# Exact time-dependent limits of the EWMA chart

## Statement

An exponentially weighted moving average (EWMA) chart follows readings $x_1,x_2,\dots$, one per run, through the statistic

$$z_t=r\,x_t+q\,z_{t-1},\qquad q=1-r,\qquad 0<r<1. \tag{1}$$

The premises are:

1. Every reading has the mean $\mu$, which is the target, and the same finite variance $s^2>0$. Both are known constants.
2. Readings of different runs are uncorrelated. Independent readings meet this condition.
3. The chart starts at the fixed value $z_0=\mu$.

**Variance.** Under these premises $z_t$ has the mean $\mu$ and, whatever the distribution of the readings, the variance

$$\sigma_t^2=\operatorname{Var}(z_t)=s^2\,\frac{r}{2-r}\left[1-(1-r)^{2t}\right]. \tag{2}$$

**Limits.** The control limits at $L$ standard deviations of $z_t$, with $L>0$, are therefore

$$\mu\pm L\sigma_t=\mu\pm L\sigma_\infty f_t,\qquad \sigma_\infty=s\sqrt{\frac{r}{2-r}},\qquad f_t=\sqrt{1-q^{2t}}. \tag{3}$$

A point signals when it lies strictly outside the limits. The half-width grows from $Lrs$ at the first run toward $L\sigma_\infty$. The pair $\mu\pm L\sigma_\infty$ is called the *constant limits* below.

**False alarms.** If the readings are also independent and Gaussian, the probability that $z_t$ lies outside the time-dependent limits, and the same probability for the constant limits, are

$$p=2\Phi(-L),\qquad p_t^{\mathrm{const}}=2\Phi(-L/f_t)<p, \tag{4}$$

where $\Phi$ is the standard normal distribution function. The first is the same at every run. Each probability in this entry refers to a single point $z_t$: the recursion runs without reset, and there is no conditioning on earlier points.

## The smallest model: two levels, two runs

Two levels are the fewest that give a reading a variance. Two runs are the fewest in which $z_t$ mixes a new reading with an older one. Let

$$x_t=\mu+s\,e_t,\qquad e_t=\pm1,$$

with independent signs, each value having probability $1/2$. The readings have mean $\mu$ and variance $s^2$, so premises 1 and 2 hold. In terms of the scaled deviation $y_t=(z_t-\mu)/s$, Eq. (1) and premise 3 become

$$y_t=r\,e_t+q\,y_{t-1},\qquad y_0=0.$$

For the numbers, let $x_t$ be the carrier density of the GaAs epitaxial layer grown in run $t$, charted with $r$ = 0.15. The model process has an assumed target $\mu$ = 2.0 × 10¹⁷ cm⁻³ and an assumed run-to-run standard deviation $s$ = 4.0 × 10¹⁵ cm⁻³. All densities calculated below belong to this model process.

### First run

The statistic takes the two values $y_1=\pm r$. Its mean is zero and its variance is $r^2$. The identity

$$1-q^2=r(2-r) \tag{5}$$

turns Eq. (2) at $t=1$ into $\sigma_1^2/s^2=r^2$, which is the same value.

### Second run

Now $y_2=r(e_2+q\,e_1)$. There are four histories, each of probability $1/4$.

| $e_1$ | $e_2$ | $y_2$, closed form | $y_2$ | $z_2$ (cm⁻³) |
|---|---|---|---|---|
| $+1$ | $+1$ | $r(1+q)$ | 0.2775 | 2.0111 × 10¹⁷ |
| $-1$ | $+1$ | $r(1-q)$ | 0.0225 | 2.0009 × 10¹⁷ |
| $+1$ | $-1$ | $-r(1-q)$ | -0.0225 | 1.9991 × 10¹⁷ |
| $-1$ | $-1$ | $-r(1+q)$ | -0.2775 | 1.9889 × 10¹⁷ |

The values cancel in pairs, so the mean is zero and the variance is the mean square:

$$\operatorname{Var}(y_2)=\frac{r^2}{2}\left[(1+q)^2+(1-q)^2\right]=r^2(1+q^2). \tag{6}$$

The cross terms $\pm2q$ cancel because equal and opposite signs are equally probable. What remains is $r^2$ from the new reading and $r^2q^2$ from the older one. Equation (2), with Eq. (5), gives

$$\frac{\sigma_2^2}{s^2}=\frac{r}{2-r}\,(1-q^2)(1+q^2)=r^2(1+q^2),$$

in agreement with the count of histories.

### Further runs and comparison

Each further run splits a value $y$ into the two equally probable values $qy+r$ and $qy-r$. The mean of their squares is $q^2y^2+r^2$. The variance $v_t=\operatorname{Var}(y_t)$ therefore obeys

$$v_t=q^2v_{t-1}+r^2,\qquad v_0=0.$$

The fixed point of this recursion is

$$\kappa=\frac{r^2}{1-q^2}=\frac{r}{2-r},$$

here 0.08108. Subtracting it gives $v_t-\kappa=q^2(v_{t-1}-\kappa)$, so that $v_t=\kappa(1-q^{2t})$. The two-level model thus reproduces Eq. (2) at every run. The table compares the mean square over all histories with the general formula for the first three runs.

| $t$ | Histories | Closed form of $v_t$ | Mean square over histories | $\sigma_t^2/s^2$ from Eq. (2) | $v_t/\kappa$ |
|---|---|---|---|---|---|
| 1 | 2 | $r^2$ | 0.022500 | 0.022500 | 0.278 |
| 2 | 4 | $r^2(1+q^2)$ | 0.038756 | 0.038756 | 0.478 |
| 3 | 8 | $r^2(1+q^2+q^4)$ | 0.050501 | 0.050501 | 0.623 |

## Proof of the general statement

**Weights.** Since $r+q=1$, subtracting $\mu$ from Eq. (1) gives $z_t-\mu=r(x_t-\mu)+q(z_{t-1}-\mu)$. Applying this relation $t$ times yields

$$z_t-\mu=q^t(z_0-\mu)+r\sum_{k=0}^{t-1}q^k\,(x_{t-k}-\mu). \tag{7}$$

The first term vanishes by premise 3. Each term of the sum has zero mean by premise 1, so $z_t$ has the mean $\mu$.

**Variance.** The variance of the weighted sum is

$$\operatorname{Var}(z_t)=r^2\sum_{j=0}^{t-1}\sum_{k=0}^{t-1}q^{j+k}\operatorname{Cov}(x_{t-j},x_{t-k}).$$

By premises 1 and 2 the covariance is $s^2$ for $j=k$ and zero otherwise. A finite geometric series remains:

$$\operatorname{Var}(z_t)=s^2r^2\sum_{k=0}^{t-1}q^{2k}=s^2r^2\,\frac{1-q^{2t}}{1-q^2}.$$

Equation (5) converts this into Eq. (2). The readings entered through their means and covariances alone. The two-level model shares these with every process that meets the premises, which is why it gives the same variance.

**Limits.** Because $0<q<1$, the power $q^{2t}$ falls steadily to zero. Hence $f_t$ rises from $f_1=\sqrt{r(2-r)}$ toward 1, and $L\sigma_t$ rises from $Lrs$ toward $L\sigma_\infty$.

**False alarms.** A linear combination of independent Gaussian variables is Gaussian. For such readings $(z_t-\mu)/\sigma_t$ is a standard normal variable, and its magnitude exceeds $L$ with probability $2\Phi(-L)$. The constant limits lie at $L\sigma_\infty/\sigma_t=L/f_t$ standard deviations of $z_t$, which is more than $L$. This proves Eq. (4).

## Limits for the GaAs carrier density

Keep $r$, $\mu$ and $s$ as above and choose $L$ = 3. Equation (3) gives the limits in the table. The last column takes the readings to be independent and Gaussian. For such readings the time-dependent limits have $p$ = 0.00270 in every row.

| $t$ | $f_t$ | Lower limit (cm⁻³) | Upper limit (cm⁻³) | $p_t^{\mathrm{const}}$ |
|---|---|---|---|---|
| 1 | 0.5268 | 1.9820 × 10¹⁷ | 2.0180 × 10¹⁷ | 1.23 × 10⁻⁸ |
| 2 | 0.6914 | 1.9764 × 10¹⁷ | 2.0236 × 10¹⁷ | 1.43 × 10⁻⁵ |
| 3 | 0.7892 | 1.9730 × 10¹⁷ | 2.0270 × 10¹⁷ | 1.44 × 10⁻⁴ |
| 5 | 0.8962 | 1.9694 × 10¹⁷ | 2.0306 × 10¹⁷ | 8.15 × 10⁻⁴ |
| 10 | 0.9804 | 1.9665 × 10¹⁷ | 2.0335 × 10¹⁷ | 0.00221 |
| $\infty$ | 1 | 1.9658 × 10¹⁷ | 2.0342 × 10¹⁷ | 0.00270 |

**The first point.** Since $z_1-\mu=r(x_1-\mu)$ and $\sigma_1=rs$, the first point signals when the reading itself departs from the target by more than $Ls$. With the constant limits the departure must exceed $Ls/f_1$, which is 5.69 standard deviations of a reading.

**Length of the start-up.** The half-width is within a fraction $\eta$ of its final value when $f_t\ge1-\eta$, with $0<\eta<1$. Squaring gives $q^{2t}\le\eta(2-\eta)$, or

$$t\ge\frac{\ln[\eta(2-\eta)]}{2\ln q}.$$

For $\eta$ = 0.01 the right side is 12.05, so the condition is met from run 13 onward.

**A charted sequence.** Four made-up readings above the target give the following points. The constant limits have the half-width $L\sigma_\infty$ = 3.42 × 10¹⁵ cm⁻³.

| $t$ | $x_t$ (cm⁻³) | $z_t-\mu$ (cm⁻³) | $L\sigma_t$ (cm⁻³) |
|---|---|---|---|
| 1 | 2.08 × 10¹⁷ | 1.20 × 10¹⁵ | 1.80 × 10¹⁵ |
| 2 | 2.10 × 10¹⁷ | 2.52 × 10¹⁵ | 2.36 × 10¹⁵ |
| 3 | 2.07 × 10¹⁷ | 3.19 × 10¹⁵ | 2.70 × 10¹⁵ |
| 4 | 2.09 × 10¹⁷ | 4.06 × 10¹⁵ | 2.91 × 10¹⁵ |

The time-dependent limits are first crossed at run 2, and the constant limits at run 4.

The plot below shows these four points and the two upper limits, all measured from the target, for $r$ = 0.15, $L$ = 3 and $s$ = 4.0 × 10¹⁵ cm⁻³, with $L\sigma_t$ drawn as a continuous curve through its values at whole runs. The points of runs 2 and 3 lie between the two limits, so only the time-dependent limit detects them. The gap between the limits closes as the start-up proceeds, and from run 13 onward it is less than the fraction $\eta$ = 0.01 of $L\sigma_\infty$.

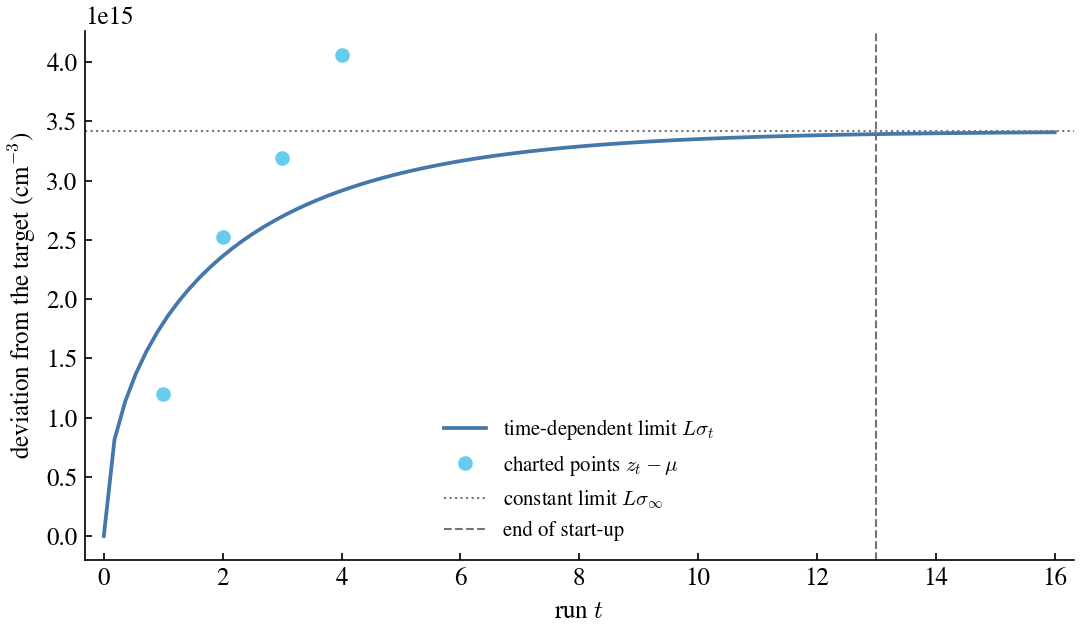

## An offset present from the first run

Let every reading have the mean $\mu+\delta s$, with the variance, the start and the limits unchanged. The weights of the readings in Eq. (7) add up to $r\sum_{k=0}^{t-1}q^k=1-q^t$, so the mean of $z_t-\mu$ is $\delta s(1-q^t)$. In units of $\sigma_t$ this displacement is

$$d_t=\frac{\delta s\,(1-q^t)}{\sigma_t}=\delta\sqrt{\frac{2-r}{r}\,\frac{1-q^t}{1+q^t}}.$$

For independent Gaussian readings the point $z_t$ lies outside the time-dependent limits with probability

$$P_t=\Phi(d_t-L)+\Phi(-d_t-L).$$

Replacing $L$ by $L/f_t$ gives the probability $P_t^{\mathrm{const}}$ for the constant limits. An assumed offset $\delta$ = 2, which is 8.0 × 10¹⁵ cm⁻³ in carrier density, gives these values.

| $t$ | $d_t$ | $P_t$ | $P_t^{\mathrm{const}}$ |
|---|---|---|---|
| 1 | 2 | 0.159 | 1.10 × 10⁻⁴ |
| 2 | 2.82 | 0.428 | 0.0643 |
| 3 | 3.43 | 0.668 | 0.357 |
| 5 | 4.36 | 0.913 | 0.844 |

The time-dependent limits lie inside the constant ones, so $P_t>P_t^{\mathrm{const}}$ at every run. The same narrowing raises the false-alarm probability from $p_t^{\mathrm{const}}$ to $p$.

## The role of the premises

**The fixed start.** Let $z_0$ instead be random, with mean $\mu$ and variance $\sigma_0^2$, and uncorrelated with the readings. The first term of Eq. (7) then adds $q^{2t}\sigma_0^2$ to the variance:

$$\operatorname{Var}(z_t)=\sigma_\infty^2+\left(\sigma_0^2-\sigma_\infty^2\right)q^{2t}.$$

The choice $\sigma_0=0$ returns Eq. (2), and $\sigma_0=\sigma_\infty$ makes the variance constant. The time dependence in Eq. (2) thus comes from starting with no variance, and the constant limits correspond to a start that already has the variance $\sigma_\infty^2$.

**Uncorrelated readings.** In the two-run model, give each history with equal signs the probability $(1+\rho)/4$ and each history with opposite signs $(1-\rho)/4$, where $-1\le\rho\le1$. Each reading keeps its mean and variance, but the two now have the correlation coefficient $\rho$. The same four values of $y_2$ give

$$\operatorname{Var}(y_2)=\frac{r^2}{2}\left[(1+\rho)(1+q)^2+(1-\rho)(1-q)^2\right]=r^2\left(1+q^2+2\rho q\right).$$

This equals Eq. (6) if and only if $\rho=0$. For an assumed $\rho$ = 0.5, the standard deviation of $z_2$ is 1.22 times the value from Eq. (2).

**Gaussian readings.** Equation (2) holds for the two-level model, but Eq. (4) does not carry over to it. The largest value of $|y_t|$ is $1-q^t$, reached when all signs agree. A signal is therefore possible if and only if

$$(1-q^t)^2>L^2\kappa\,(1-q^{2t}).$$

Dividing by $1-q^t$ and solving for $q^t$ gives

$$q^t<\frac{1-L^2\kappa}{1+L^2\kappa}.$$

Here $L^2\kappa$ = 0.730, which is below 1, and the inequality requires $t$ > 11.4. Before run 12 the two-level process has a false-alarm probability of zero, whereas the Gaussian process with the same $\mu$, the same $s$ and the same limits has 0.00270 at each run. The variance fixes the position of the limits in Eq. (3), and the distribution of the readings fixes the probability of crossing them.